# Steady large-particle count in a recirculating filter loop

**The passage under comment.** A tank of slurry volume $V$ feeds a loop at volume flow $Q$. The loop passes through a filter and returns to the tank. With single-pass removal fraction $E$ and generation rate $G$ per tank volume, the large-particle count follows

$$N(t)=N_s+(N_0-N_s)\,e^{-QEt/V},\qquad N_s=\frac{GV}{QE}.$$

The comments below supply the premises and the steps, then place a particle-generating pump in the loop.

**The count $N$ is a concentration.** Let $N(t)$ be the number of particles above a fixed cut diameter $d_c$, per volume of slurry in the tank. The tank then holds $NV$ such particles. The count is averaged so that it may be treated as a smooth function of time. $G$ is a number per volume per time, so $GV/Q$ is a number per volume, as $N_s$ must be.

**The premises in full.**

1. The tank is uniform at each instant, so slurry leaves it at concentration $N$.
2. $V$ is constant. Slurry leaves and returns at the same flow $Q>0$, with no other feed or draw-off.
3. The loop has zero hold-up: what leaves the tank returns at once.
4. The filter retains a fraction $E$ of the large particles that reach it, with $0<E\le 1$. $E$ depends on neither $N$ nor time, and retained particles stay retained.
5. New large particles appear in the tank at the constant rate $G\ge 0$ per tank volume, independent of $N$.
6. Nothing else adds or removes large particles.

**The particle balance.** During a short time $\delta t$, a volume $Q\,\delta t$ leaves the tank with $QN\,\delta t$ large particles. The filter passes the fraction $1-E$, so $Q(1-E)N\,\delta t$ come back. Meanwhile $GV\,\delta t$ are born. To first order in $\delta t$,

$$V\,\delta N = Q(1-E)N\,\delta t-QN\,\delta t+GV\,\delta t .$$

The terms $QN\,\delta t$ cancel. Dividing by $V\,\delta t$ and letting $\delta t\to0$ leaves

$$\frac{dN}{dt}=G-\frac{QE}{V}\,N. \tag{1}$$

The removal term carries $QE$ because the loop returns the particles that the filter missed.

**Where $N_s$ comes from.** A constant $N$ satisfies (1) when its right side vanishes. Since $QE>0$, there is one such value:

$$N_s=\frac{GV}{QE}. \tag{2}$$

Written as $QEN_s=GV$, it says that the filter captures particles as fast as they are born. The initial count $N_0$ does not enter.

**Integration without division by zero.** Separating variables in (1) divides by $N-N_s$, which is zero if the tank starts at its steady count. The deviation $y=N-N_s$ avoids this. Substituting $N=N_s+y$ into (1) and using (2),

$$\frac{dy}{dt}=G-\frac{QE}{V}N_s-\frac{QE}{V}y=-\frac{QE}{V}\,y .$$

By the product rule,

$$\frac{d}{dt}\left(y\,e^{QEt/V}\right)=\left(\frac{dy}{dt}+\frac{QE}{V}y\right)e^{QEt/V}=0 .$$

The bracketed product therefore keeps its initial value $y(0)=N_0-N_s$, and

$$N(t)=N_s+(N_0-N_s)\,e^{-QEt/V}. \tag{3}$$

The steps hold for either sign of $N_0-N_s$ and for zero. A dirty tank falls towards $N_s$, and a tank cleaner than $N_s$ rises towards it. The time constant is $\tau=V/(QE)$.

**Why one tank volume leaves $e^{-E}$, not $1-E$.** Set $G=0$ and pump a total volume $V$ through the loop. Equation (3) then gives $N/N_0=e^{-E}$. To compare this with a single filter pass, split the volume into $k$ equal parcels. Each parcel is withdrawn, filtered, returned and mixed before the next is taken. One parcel removes $EN V/k$ particles, so it multiplies the count by $1-E/k$. After all $k$ parcels,

$$\frac{N}{N_0}=\left(1-\frac{E}{k}\right)^k .$$

For $k=1$ the whole tank is filtered once and the ratio is $1-E$. Continuous mixing is the limit $k\to\infty$, with ratio $e^{-E}$. The difference is

$$e^{-E}-(1-E)=\int_0^E\left(1-e^{-u}\right)du>0 ,$$

so continuous return leaves more large particles than one separate pass of the whole tank.

The same result follows from single particles. In each interval $dt$ a particle in the tank has probability $Q\,dt/V$ of being drawn into the loop, whatever its past. If capture is ignored, its number of passes $j$ while a volume $V$ is pumped is a Poisson variable of mean 1. It survives $j$ passes with probability $(1-E)^j$ when captures on different passes are independent, hence

$$\sum_{j=0}^{\infty}\frac{e^{-1}}{j!}(1-E)^j=e^{-1}e^{1-E}=e^{-E}.$$

Some particles pass several times, while others do not pass at all.

**One removal fraction $E$ for many sizes.** Suppose the particles above $d_c$ fall into size classes $i$, with birth rates $G_i$ and capture fractions $E_i>0$, and do not change class. Each class obeys (1) separately. Adding the steady counts gives

$$N_s=\frac{V}{Q}\sum_i\frac{G_i}{E_i}.$$

With $G=\sum_iG_i>0$, equation (2) reproduces this total if

$$E_{\rm eff}=\frac{\sum_iG_i}{\sum_iG_i/E_i}.$$

This is a harmonic mean weighted by birth rates. It is also the captured fraction of the total count at steady state, because $N_{s,i}=G_iV/(QE_i)$ gives

$$\frac{\sum_iE_iN_{s,i}}{\sum_iN_{s,i}}=E_{\rm eff}.$$

The approach to steady state is a sum of exponentials with rates $QE_i/V$. The single exponential in (3) follows when all classes share one $E$.

**Generation by a pump in the loop.** Premise 5 places the births in the tank. A shear-generating pump places them in the loop, so premise 5 is now replaced. Let each volume of slurry gain $g$ large particles per volume on passing the pump, with $g$ independent of $N$ and $Q$. No births occur elsewhere. The order of pump and filter then matters.

*Pump before filter.* Slurry reaches the filter at concentration $N+g$ and returns at $(1-E)(N+g)$. The tank balance is

$$V\frac{dN}{dt}=Q\left[(1-E)(N+g)-N\right]=Q(1-E)g-QEN .$$

This is (1) with an effective rate

$$G=\frac{Q(1-E)g}{V},\qquad\text{so}\qquad N_s=\frac{(1-E)\,g}{E}. \tag{4}$$

The factor $1-E$ appears because the filter intercepts part of the new particles before they ever reach the tank.

*Pump after filter.* Slurry returns at $(1-E)N+g$. The balance becomes $V\,dN/dt=Qg-QEN$, so $G=Qg/V$ and $N_s=g/E$. This exceeds (4) by

$$\frac{g}{E}-\frac{(1-E)g}{E}=g .$$

Moving the pump from upstream to downstream of the filter raises the steady tank count by one pump increment.

**The effect of $Q$ on $N_s$.** Equation (2) gives $N_s\propto1/Q$ when $G$ and $E$ are fixed. With pump births at fixed $g$, however, $G$ is proportional to $Q$, and the flow cancels from $N_s$. Faster pumping shortens $\tau=V/(QE)$ and leaves the steady count unchanged, provided that $g$ and $E$ stay fixed.

**Pulsating flow from a bellows pump.** Let $Q(t)\ge0$ vary within a stroke, while $g$ per pumped volume and $E$ stay constant. Define the number of turnovers

$$x(t)=\frac1V\int_0^tQ(t')\,dt' .$$

For the pump before the filter, $dN/dt=(Q(t)/V)\left[(1-E)g-EN\right]$. Since $dx/dt=Q(t)/V$, this balance is satisfied by the solution of

$$\frac{dN}{dx}=(1-E)g-EN ,$$

which has the form of (1) with $x$ as its clock. Therefore

$$N=N_s+(N_0-N_s)\,e^{-Ex},\qquad N_s=\frac{(1-E)g}{E}. \tag{5}$$

Pulsation changes when the turnovers occur, but not the count reached after a given pumped volume. For constant flow, $x=Qt/V$ and (5) returns to (3).

**A model ceria distribution loop.** Consider a model loop in the order tank, bellows pump, filter, tank. The tank holds 0.2 m³ of ceria slurry and the mean flow is 300 cm³/s. The counter registers particles above $d_c=$ 1000 nm, and the initial count is 1200 cm⁻³. Two parameters are assumed: a capture fraction $E=$ 0.4 for all counted particles, and a pump increment $g=$ 100 cm⁻³. The results belong to this model.

From (4), the effective generation rate is

$$G=\frac{Q(1-E)g}{V}=0.0900\ \mathrm{cm^{-3}\,s^{-1}} ,$$

and the steady count and time constant are

$$N_s=\frac{GV}{QE}=150\ \mathrm{cm^{-3}},\qquad \tau=\frac{V}{QE}=1670\ \mathrm{s}.$$

The steady count can be checked by following the slurry once around the loop. It leaves the pump at $N_s+g=$ 250 cm⁻³. The filter passes the fraction $1-E$, which returns 150 cm⁻³ to the tank, equal to $N_s$.

After 3600 s of steady flow, (3) gives a count of 271 cm⁻³. To find when the count has fallen to a fraction $p$ above $N_s$, set $N=(1+p)N_s$ in (3) and take the logarithm:

$$t_p=\tau\ln\frac{N_0-N_s}{pN_s}\qquad\text{for } N_0>(1+p)N_s .$$

For $p=$ 10 %, this time is 7080 s, or 10.6 tank turnovers.

Doubling the flow at unchanged $g$ and $E$ shortens the time constant to 833 s and leaves $N_s$ at 150 cm⁻³. Placing the pump after the filter instead raises the steady tank count to $g/E=$ 250 cm⁻³.

The plot below shows $N(t)$ for these three cases, with $Q=$ 300 cm³/s and with $V=$ 0.2 m³, $E=$ 0.4, $g=$ 100 cm⁻³ and $N_0=$ 1200 cm⁻³ held fixed. Doubling the flow brings the count down sooner but to the same steady level, whereas moving the pump behind the filter raises that level.

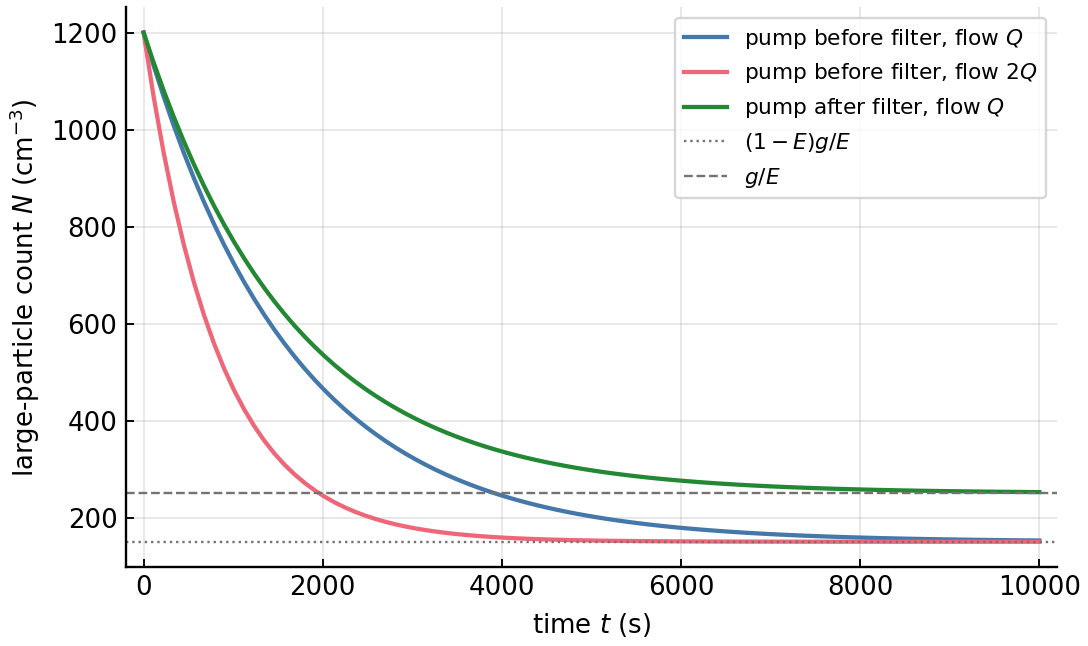

